\subsection*{The balance behind the cube}

\textbf{Lecturer.} Liquid solder lies on a copper pad, and the compound Cu$_6$Sn$_5$ covers the pad as equal hemispheres of radius $R$. Liquid channels of width $\delta\ll R$ separate them. Copper diffuses up each channel over a length $R$, with diffusivity $D$ and a concentration drop $\Delta C>0$ from base to top, so its flux is $J=D\,\Delta C/R$. Concentrations count Cu atoms per volume, and $C_i$ is that of the compound. The premises are a steady profile in the channels, no loss of copper to the liquid above, enough tin, and constant $D$, $\delta$, $\Delta C$ and $C_i$.

\textbf{Student.} Then I expect a square root of time. The path grows as $R$, so the rate falls as $1/R$.

\textbf{Lecturer.} The open area shrinks too. Two neighbours share each channel, so one hemisphere owns a strip of width $\delta/2$ along its rim, of area $2\pi R\,\delta/2=\pi R\delta$. Its base has area $\pi R^2$, and to leading order the bases fill the pad. The open fraction is therefore $\delta/R$. The compound volume per pad area is $(2\pi R^3/3)/(\pi R^2)=2R/3$, and the copper balance reads
\begin{equation}
\frac{2}{3}\,C_i\,\frac{dR}{dt}=\frac{\delta}{R}\,\frac{D\,\Delta C}{R}.
\label{balance}
\end{equation}
Multiplying by $R^2$ and integrating from $R_0$ at $t=0$ gives
\begin{equation}
R^3-R_0^3=Kt,\qquad K=\frac{9}{2}\,\frac{D\,\delta\,\Delta C}{C_i}.
\label{law}
\end{equation}

\textbf{Student.} I object to the left side. A hemisphere gains the volume $2\pi R^2\,dR$. Divided by $\pi R^2$ that is $2\,dR$, not $\frac23\,dR$.

\textbf{Lecturer.} Your count holds the number of hemispheres fixed. Full coverage demands a number per area of $1/(\pi R^2)$, which falls as $R$ grows. The survivors gain $2\,dR$ per pad area, while the inflow supplies $\frac23\,dR$. One third of their growth comes from the pad and two thirds from hemispheres that vanish. That transfer is the ripening, and the flux sets its pace.

\subsection*{What dimensions can and cannot say}

\textbf{Student.} Could dimensional analysis have given the cube root without the balance?

\textbf{Lecturer.} Not from the list of variables. The seven quantities $R,R_0,\delta,D,t,\Delta C,C_i$ contain three independent dimensions: length, time and number of atoms. Four groups remain, for instance
\begin{equation}
\frac{R}{R_0},\qquad \frac{\delta}{R_0},\qquad \frac{Dt}{R_0^2},\qquad \frac{\Delta C}{C_i},
\end{equation}
and dimensions leave the function that joins them open. The balance adds one fact: for thin channels the last four material quantities enter through the product $D\delta\,\Delta C/C_i$. This product is a volume per time. With $R_0=0$, the one length that it forms with $t$ is $(D\delta\,\Delta C\,t/C_i)^{1/3}$. The exponent follows from that fact, and the factor $9/2$ from the geometry.

With $\tau=R_0^3/K$ the law becomes a single curve,
\begin{equation}
\frac{R}{R_0}=\left(1+\frac{t}{\tau}\right)^{1/3}.
\label{curve}
\end{equation}

\subsection*{Early and late}

\textbf{Student.} A cube root has infinite slope at zero. Does the layer start infinitely fast?

\textbf{Lecturer.} Not for $R_0>0$. Expand Eq.~\eqref{curve} at each end:
\begin{align}
R&=R_0\left[1+\frac{t}{3\tau}-\frac{t^2}{9\tau^2}+\dots\right], & t&\ll\tau,\\
R&=(Kt)^{1/3}\left[1+\frac{\tau}{3t}+\dots\right], & t&\gg\tau.
\end{align}
Growth starts linearly, with the finite rate $K/(3R_0^2)$. The two leading forms $R_0$ and $(Kt)^{1/3}$ meet at $t=\tau$, where the law itself gives $R=2^{1/3}R_0$.

The radius $R/R_0$ from Eq.~\eqref{curve} is plotted against $t/\tau$ on logarithmic axes, together with the two leading forms; in these units no parameter is left to fix. The law stays close to $R_0$ at early times, bends upward around $t=\tau$ and approaches $(Kt)^{1/3}$ from above.

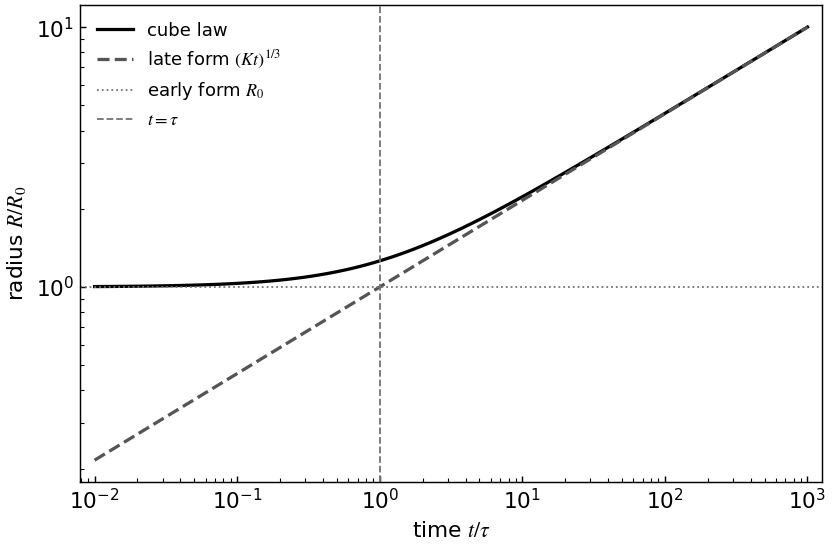

\textbf{Student.} That treats time. What about the other parameters?

\textbf{Lecturer.} Within Eq.~\eqref{law} they share this crossover. Differentiation at fixed $t$ and $R_0$ gives
\begin{equation}
\frac{\partial\ln R}{\partial\ln K}=\frac13\left(1-\frac{R_0^3}{R^3}\right).
\label{sens}
\end{equation}
The sensitivity is near 0 for $Kt\ll R_0^3$, equals $1/6$ at the crossover and tends to $1/3$ for $Kt\gg R_0^3$. Since $K$ is linear in $D$, $\delta$ and $\Delta C$, each of these crosses over, with the others fixed, at $\tau/t$ times its value. $C_i$ stands in the denominator and crosses at $t/\tau$ times its value. For $R_0$ the crossover is $(Kt)^{1/3}$: a smaller start is forgotten, a larger one persists. The expansions above, read with $t/\tau=Kt/R_0^3$, supply the leading corrections in every case.

\subsection*{Wide channels}

\textbf{Student.} You can't make $\delta$ large in a formula that assumed it small.

\textbf{Lecturer.} Right, so the geometry must be kept whole. Put $b=\delta/2$ and give each hemisphere a cell of area $\pi(R+b)^2$, with the cells filling the pad. Keep $\delta$ constant, the path length $R$ and the flux $D\,\Delta C/R$. The balance is then
\begin{equation}
C_i\,\frac{d}{dt}\left[\frac{2R^3}{3(R+b)^2}\right]=\left[1-\frac{R^2}{(R+b)^2}\right]\frac{D\,\Delta C}{R}.
\end{equation}
The derivative of the bracket on the left is $\frac23R^2(R+3b)(R+b)^{-3}\,dR/dt$, so
\begin{equation}
\frac{dR}{dt}=\frac{3D\,\Delta C}{2C_i}\,\frac{b(2R+b)(R+b)}{R^3(R+3b)}.
\label{gap}
\end{equation}
Its two limits, with $b=\delta/2$ put back, are
\begin{align}
\frac{dR}{dt}&=\frac{K}{3R^2}\left[1-\frac{3\delta}{4R}+\dots\right], & \delta&\ll R,\\
\frac{dR}{dt}&=\frac{D\,\Delta C\,\delta^2}{8C_iR^3}\left[1+\frac{16R}{3\delta}+\dots\right], & \delta&\gg R.
\end{align}
The leading rates are equal at $R=\delta/12$. On the wide side the leading law is $R^4-R_0^4=D\,\Delta C\,\delta^2t/(2C_i)$, a fourth root.

\textbf{Student.} And on the thin side, how far is the cube law off?

\textbf{Lecturer.} Invert the first rate and integrate:
\begin{equation}
R^3-R_0^3+\frac98\,\delta\,(R^2-R_0^2)+\dots=Kt.
\label{gapcorr}
\end{equation}
Let $R_c$ be the radius from Eq.~\eqref{law}. To first order in $\delta$,
\begin{equation}
R=R_c-\frac{3\delta}{8}\left(1-\frac{R_0^2}{R_c^2}\right).
\label{gapshift}
\end{equation}
The shift tends to the constant $-3\delta/8$ at late times, so its share of $R$ dies out.

\subsection*{Fast diffusion}

\textbf{Student.} Now let $D$ go to infinity. Equation~\eqref{law} says that the layer grows without bound in no time.

\textbf{Lecturer.} It does, because it lets the pad deliver copper at any rate. Give the pad a finite dissolution coefficient $k$, with $J=k(C_s-C_0)$. Here $C_s$ is the saturation value at the pad and $C_0$ the concentration at the channel base. Diffusion carries the same flux, $J=D(C_0-C_t)/R$, with $C_t$ at the top. Define $\Delta C=C_s-C_t$ and eliminate $C_0$:
\begin{equation}
J=\frac{D\,\Delta C}{R+\ell},\qquad \ell=\frac{D}{k}.
\end{equation}
For thin channels the balance becomes $R(R+\ell)\,dR/dt=K/3$, hence
\begin{equation}
R^3-R_0^3+\frac32\,\ell\,(R^2-R_0^2)=Kt.
\label{kin}
\end{equation}
For $\ell\ll R$ the first-order shift follows as before:
\begin{equation}
R=R_c-\frac{\ell}{2}\left(1-\frac{R_0^2}{R_c^2}\right).
\label{kinshift}
\end{equation}
For $\ell\gg R$ the quadratic term leads. Then $D$ cancels from $K/\ell$, and with $R_p$ for the leading radius
\begin{equation}
R_p^2=R_0^2+\frac{3k\,\delta\,\Delta C}{C_i}\,t,\qquad
R=R_p-\frac{R_p^3-R_0^3}{3\ell R_p}.
\end{equation}
There is your square root. The leading rates $K/(3R^2)$ and $K/(3R\ell)$ are equal at $R=\ell$, that is, at $D=kR$.

\textbf{Student.} You also assumed a steady profile. Does a large $\Delta C$ spoil it?

\textbf{Lecturer.} Compare the diffusion time $R^2/D$ with the growth time $R/(dR/dt)$. Equation~\eqref{balance} gives their ratio,
\begin{equation}
\frac{R}{D}\,\frac{dR}{dt}=\frac32\,\frac{\delta}{R}\,\frac{\Delta C}{C_i}.
\label{steady}
\end{equation}
The steady premise asks for a small ratio. The ratio reaches one at $\Delta C/C_i=2R/(3\delta)$, and it falls as the hemispheres grow.

\subsection*{Numbers for a model joint}

\textbf{Student.} Put in Cu$_6$Sn$_5$ on Cu under Sn--58Bi at 180~$^\circ$C.

\textbf{Lecturer.} I take a model of that joint, where 58 is the mass percentage of Bi. All its parameters are assumed: $D=1000~\mu\mathrm{m}^2/\mathrm{s}$, $\delta=5$~nm, $\Delta C/C_i=0.001$, $R_0=0.5~\mu$m and $k=10$~mm/s. They give $K=0.0225~\mu\mathrm{m}^3/\mathrm{s}$ and $\tau=5.56$~s. The last column of the table solves Eq.~\eqref{kin}.

\begin{center}
\begin{tabular}{cccc}
$t$ (s) & $t/\tau$ & $R$, Eq.~\eqref{law} ($\mu$m) & $R$, finite $k$ ($\mu$m)\\
\hline
0.5 & 0.0900 & 0.515 & 0.512\\
60 & 10.8 & 1.14 & 1.10\\
600 & 108 & 2.39 & 2.34
\end{tabular}
\end{center}

\textbf{Student.} So at 60~s we are past the crossover. How much smaller must $D$ be to bring it back?

\textbf{Lecturer.} Multiply by $\tau/t$: at 60~s the crossover lies at $D=92.6~\mu\mathrm{m}^2/\mathrm{s}$ with the rest fixed, or at $\delta=0.463$~nm with the rest fixed. For the starting radius it lies at $R_0=1.11~\mu$m.

\textbf{Student.} And which correction matters more, the channel width or the pad?

\textbf{Lecturer.} Equations~\eqref{gapshift} and~\eqref{kinshift} have the same time factor, so the pad wins if $\ell>3\delta/4$. Here $\ell=0.100~\mu$m, and it does. At 600~s the first-order shifts are $-47.8$~nm from the pad and $-1.79$~nm from the width. The crossover radii are $\ell$ and $\delta/12=0.417$~nm, both below $R_0$, so the model stays on the cube-law side of each. At $R=R_0$ diffusion would have to be 5 times faster to reach $D=kR$. The ratio in Eq.~\eqref{steady} is largest at $R_0$, where it is 15 parts per million.

\textbf{Student.} You haven't used the temperature yet.

\textbf{Lecturer.} It acts through $K$. Assume $K\propto\exp(-Q/k_BT)$, with $T$ the absolute temperature (0~$^\circ$C is 273.15~K), $k_B$ Boltzmann's constant and an assumed $Q=0.3$~eV. A joint held 10~K hotter has $K$ larger by the factor 1.18. After 600~s the cube law then gives $R=2.52~\mu$m instead of 2.39~$\mu$m, a factor of 1.06. By Eq.~\eqref{sens} the late radius responds to temperature with an effective activation energy that tends to $Q/3$.